## Gradient gain of a photodecomposable base

**Problem.** A model EUV resist contains a photoacid generator (PAG) at initial concentration $G_0$ and a sulfonium carboxylate base at $Q_0$, with $q=Q_0/G_0=$ 0.5. Both decompose independently and to first order in the dose $E$, with rate constants $C_G$ and $C_Q$. These constants include each species' absorption and electron capture. Their ratio is assumed to be $k=C_Q/C_G=$ 0.5.

Each decomposed PAG gives one strong acid, and each intact base neutralises one. The carboxylic acid left by the base counts as neither. Diffusion is excluded. The net acid $N$ is strong acid formed minus intact base.

Find the reduced neutrality dose $u=C_GE$ at which $N=0$. Find also the gain $\Gamma$: the slope $dN/dE$ there, divided by the slope with a stable quencher. The stable quencher has the same PAG and a loading $Q_s$ that gives the same neutrality dose.

### Wrong attempt

**This attempt is wrong.** It uses one constant $C_G$ for both species:

1. $G_0(1-e^{-C_GE})$ is the acid formed.
2. $Q_0e^{-C_GE}$ is the intact base.
3. Setting the difference to zero gives $u=\ln(1+q)=$ 0.405.
4. The slope there is $C_G(G_0+Q_0)e^{-u}=C_GG_0$. With the stable quencher it is $C_GG_0e^{-u}=C_GG_0/(1+q)$.
5. Hence $\Gamma=1+q=$ 1.50. **(Wrong answer)**

### Symptom

Put the claimed dose into the balance with the stated $k$:

$$\frac{N}{G_0}=1-e^{-u}-q\,e^{-ku}.$$

The result is −0.0749, not zero. The film is still basic at the supposed neutrality dose.

### Faulty line

Line 2 is at fault. The base decomposes with its own constant, so the intact base is $Q_0e^{-C_QE}=Q_0e^{-ku}$.

### Mended derivation

The net acid is now

$$N=G_0(1-e^{-u})-Q_0e^{-ku}.$$

It rises steadily from $-Q_0$ towards $G_0$, so it has one zero, where

$$1-e^{-u}=q\,e^{-ku}.$$

The slope is

$$\frac{dN}{dE}=C_GG_0\left(e^{-u}+kq\,e^{-ku}\right).$$

The stable quencher needs $Q_s=G_0(1-e^{-u})$ at the neutrality dose. This loading is constant, so its slope is $C_GG_0e^{-u}$. Dividing, and then using the neutrality condition, gives

$$\Gamma=1+kq\,e^{(1-k)u}=1+k\,(e^{u}-1).$$

For $k=1$ this returns $u=\ln(1+q)$ and $\Gamma=1+q$, so the wrong attempt's formulas hold for equal constants.

Here $k=1/2$. With $y=e^{-u/2}$ the neutrality condition becomes $y^2+qy-1=0$, whose positive root is

$$y=\frac{-q+\sqrt{q^2+4}}{2}=\;$$ 0.781.

Therefore

- $u=-2\ln y=$ 0.495
- $\Gamma=1+\dfrac{q}{2y}=$ 1.32

**Answer:** the reduced neutrality dose is 0.495 and the gain is 1.32. In a given dose gradient $dE/dx$, the chain rule gives the same gain for the net-acid gradient $dN/dx$ at the neutrality point.

The net acid $N/G_0$ is plotted against the reduced dose $u$ for the photodecomposable base, with $q=$ 0.5 and $k=$ 0.5, and for the stable quencher, with $Q_s/G_0=$ 0.390. Both curves cross zero at the same dose, but the one for the photodecomposable base is steeper there, and the ratio of the two slopes is $\Gamma$.

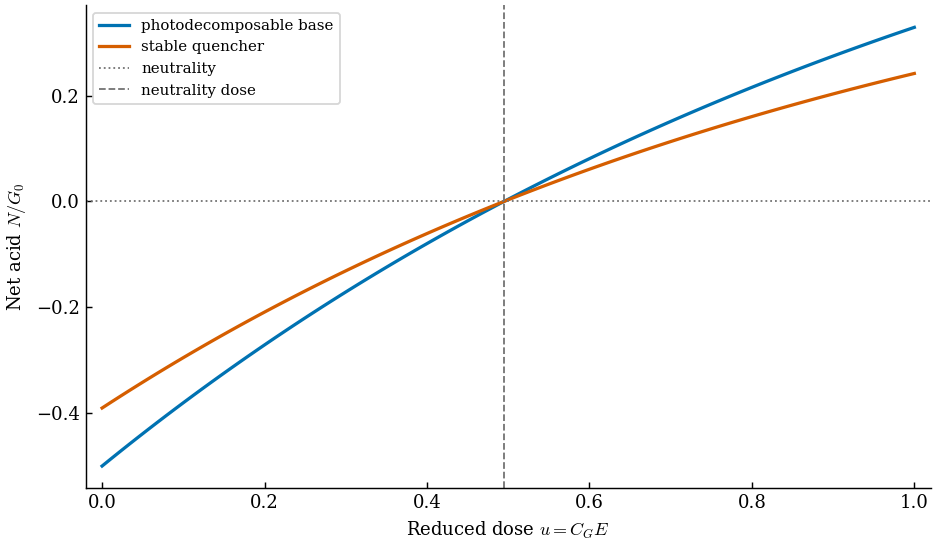

### Size of the error

| Quantity | Wrong | Mended | Error relative to mended value |
|---|---|---|---|
| $u$ | 0.405 | 0.495 | −18.1 % |
| $\Gamma$ | 1.50 | 1.32 | 13.6 % |

For the assumed $k$, the slip places neutrality at too low a dose and overstates the gain.